# How much H₂ does a platelet in InP hold when it starts to crack at 250 °C?

I am treating a hydrogen platelet in implanted indium phosphide, annealed at 250 °C, as a gas-filled penny-shaped crack of radius 10 nm. In place of measured data I use a model solid with an assumed Young's modulus $E$ = 60 GPa, an assumed Poisson ratio $\nu$ = 0.35 and an assumed surface energy $\gamma$ = 0.6 J/m².

Combining Griffith's criterion with $pV=NkT$, I get $8\gamma/(3kT)$ molecules per unit platelet area at the threshold of growth. The radius and the modulus have both dropped out. Can I use this number for my platelet?

---

## Answer

No. The radius and the modulus cancel from the product $pV$ per unit area, but they return when $pV$ is converted into a number of molecules. For the model gas defined below, your number is too large by a factor of 8.03. All numerical results here belong to the model with its assumed parameters; they are not data on InP.

The premises are these:

- The platelet is an isolated circular crack of radius $a$ in an infinite, isotropic, linearly elastic solid under no other load. I write $E'=E/(1-\nu^2)$, here 68.4 GPa.
- Each of the two faces costs a constant energy $\gamma$ per unit area.
- The cavity holds $N$ molecules of H₂ as a uniform fluid that obeys a bulk equation of state, at pressure $p$ and temperature $T$ = 523.15 K. Boltzmann's constant is $k$.
- The gas content is $n=N/(\pi a^2)$, in molecules per projected area. Hydrogen bound to the faces is not counted.

### The wrong attempt

**This attempt contains a faulty line, and its answer is wrong for your platelet.**

Sneddon's solution for a uniformly pressurised penny-shaped crack gives the separation of the faces at distance $r$ from the axis:

$$w(r)=\frac{8p}{\pi E'}\sqrt{a^2-r^2}.$$

The cavity volume is therefore

$$V=\int_0^a w(r)\,2\pi r\,dr=\frac{16\,p\,a^3}{3E'}. \tag{1}$$

Since $V$ is linear in $p$, the stored elastic energy is $U=pV/2=3E'V^2/(32a^3)$. At fixed $V$ the gas does no work, so the energy released per unit of new crack area is

$$G=-\frac{1}{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{4p^2a}{\pi E'}. \tag{2}$$

Griffith's criterion $G=2\gamma$ gives the critical pressure

$$p_c=\sqrt{\frac{\pi\gamma E'}{2a}}. \tag{3}$$

Inserting this in (1) gives the critical volume $V_c$ and the product

$$p_cV_c=\frac{16\,p_c^2a^3}{3E'}=\frac{8}{3}\gamma\,\pi a^2. \tag{4}$$

Now count the molecules with the ideal gas law:

$$N_{\rm id}=\frac{p_cV_c}{kT}. \tag{5}$$

Dividing by $\pi a^2$,

$$n_{\rm id}=\frac{8\gamma}{3kT}. \tag{6}$$

The **wrong answer** is thus 2.22 × 10¹⁶ molecules per cm², or 6.96 × 10⁴ molecules in the platelet.

### The symptom

Equation (6) hides the pressure and the volume, so evaluate them separately. At $a$ = 10 nm, (3) gives $p_c$ = 2.54 GPa. By (4), the mean opening is

$$\bar w=\frac{V_c}{\pi a^2}=\frac{8\gamma}{3p_c}=\frac{8}{3}\sqrt{\frac{2\gamma a}{\pi E'}}, \tag{7}$$

which is 0.630 nm. The attempt puts 222 molecules on each square nanometre of this gap. The volume per molecule is $kT/p_c$ = 0.00285 nm³.

Half of that volume, the share of one atom, is a sphere of radius 1.32 $a_0$, where $a_0$ is the Bohr radius. This is smaller than $3a_0/2$, the mean distance of the electron from the proton in a ground-state hydrogen atom. The calculation assumed non-interacting point particles and has arrived at a density at which their electron clouds overlap.

The scaling gives the same warning. By (7) the gap closes as $\sqrt a$ when the platelet shrinks, yet (6) keeps the same number of molecules on each unit of its area.

### The faulty line

The fault is in **line (5)**. To see that (1) to (4) survive, let the gas have an arbitrary Helmholtz free energy $F_g(V,N,T)$. The total free energy is

$$\mathcal F(a,V)=\frac{3E'V^2}{32a^3}+2\pi\gamma a^2+F_g(V,N,T).$$

With $p=-\partial F_g/\partial V$, the equilibrium condition $\partial\mathcal F/\partial V=0$ reproduces (1). Because that derivative vanishes, the readjustment of $V$ during growth contributes nothing to first order, and at fixed $N$ and $T$

$$\frac{d\mathcal F}{da}=2\pi a\,(2\gamma-G),$$

with $G$ given by (2). The function $F_g$ has dropped out, so (3) and (4) hold whatever the equation of state.

What (4) fixes is an energy, $p_cV_c$. Turning it into a number of molecules requires the compressibility factor $Z=pV/(NkT)$ at the critical pressure:

$$n_c=\frac{8\gamma}{3\,Z(p_c,T)\,kT}. \tag{8}$$

Line (5) set $Z=1$ without checking the density.

### The mended derivation

Give the molecules a size by using the covolume (Noble–Abel) equation of state as the model gas:

$$p\,(V-Nb)=NkT,\qquad Z=1+\frac{pb}{kT}. \tag{9}$$

I take an assumed excluded volume $b$ = 0.02 nm³ per molecule, independent of pressure and temperature. The volume per molecule is now $b+kT/p$, which exceeds $b$ at every finite pressure. In these terms, the molecules of the wrong attempt would need a layer $n_{\rm id}b$ = 4.43 nm thick for their excluded volume alone, in a gap of 0.630 nm.

Substituting (9) and (3) into (8) gives

$$\boxed{\,n_c=\frac{8\gamma}{3\,(kT+p_cb)}=\frac{8\gamma}{3kT}\,\frac{1}{1+\sqrt{a_*/a}}\,} \tag{10}$$

where

$$a_*=\frac{\pi\gamma E'b^2}{2(kT)^2}$$

is the radius at which $p_cb=kT$. For the model, $a_*$ = 494 nm. This length separates two regimes.

- **Large platelets, $a\gg a_*$.** Here $p_cb\ll kT$, and (10) tends to $8\gamma/(3kT)$. Your result, with its independence of radius and modulus, is this limit.
- **Small platelets, $a\ll a_*$.** Here $p_cb\gg kT$, and $n_c$ approaches $\bar w/b$, the mean opening divided by the excluded volume. By (7) this limit grows as $\sqrt{\gamma a/E'}$ and contains no temperature.

The radius $a$ is varied in the figure, which shows the critical content (10) and its two limits at 250 °C, with $E$, $\nu$, $\gamma$ and $b$ fixed at their assumed values. The limits cross at $a_*$ = 494 nm, where $n_c$ is half the ideal gas value. Your platelet of radius 10 nm lies well on the small side, where $n_c$ is close to $\bar w/b$ and a factor of 8.03 below $8\gamma/(3kT)$.

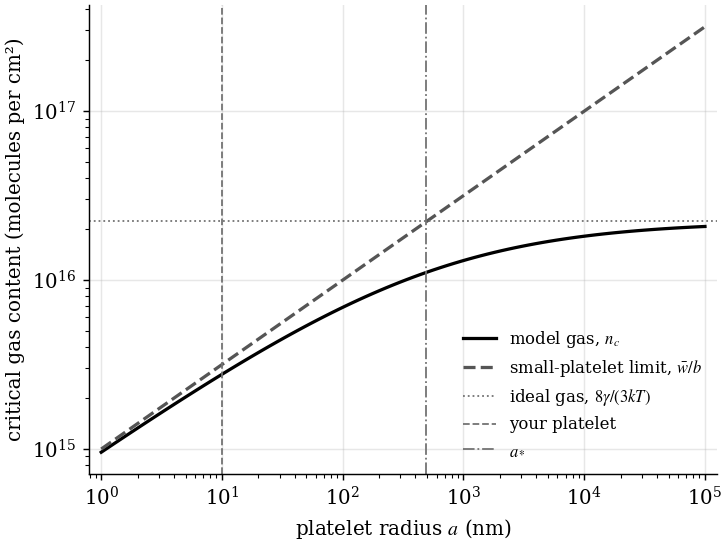

### The size of the error

The ratio of the wrong content to the mended one is

$$\frac{n_{\rm id}}{n_c}=Z=1+\sqrt{\frac{a_*}{a}}.$$

At 250 °C the ideal gas law gives 2.22 × 10¹⁶ cm⁻² at each radius, while (3) and (10) give:

| $a$ (nm) | $p_c$ (GPa) | $n_c$ (molecules per cm²) | $n_{\rm id}/n_c$ |
|---|---|---|---|
| 5 | 3.59 | 2.02 × 10¹⁵ | 10.9 |
| 10 | 2.54 | 2.76 × 10¹⁵ | 8.03 |
| 100 | 0.803 | 6.87 × 10¹⁵ | 3.22 |
| 1000 | 0.254 | 1.30 × 10¹⁶ | 1.70 |
| 10000 | 0.0803 | 1.81 × 10¹⁶ | 1.22 |

The relative excess $Z-1$ falls below one tenth when $a$ exceeds 49.4 μm. It is proportional to $b$, so halving the assumed excluded volume would still leave a factor of 4.51 at your radius.

The error also has a mechanical consequence. Put $N_{\rm id}$ molecules of the model gas into your platelet and write $p=yp_c$, so that $V=yV_c$ by (1). With $x=p_cb/(kT)$, equations (5) and (9) give

$$y^2-xy-1=0,\qquad y=\frac{x+\sqrt{x^2+4}}{2}.$$

Here $x$ = 7.03 and $y$ = 7.17. By (2), $G$ is then $y^2$ = 51.4 times the threshold value $2\gamma$, so the platelet grows. The critical number $\pi a^2n_c$ rises with $a$, and quasi-static growth at fixed $N$ stops when it reaches $N_{\rm id}$, at a radius of 23.6 nm.

The model platelet of radius 10 nm reaches its threshold with **2.76 × 10¹⁵ molecules per cm²**, that is 8670 molecules, against the 6.96 × 10⁴ of the wrong attempt.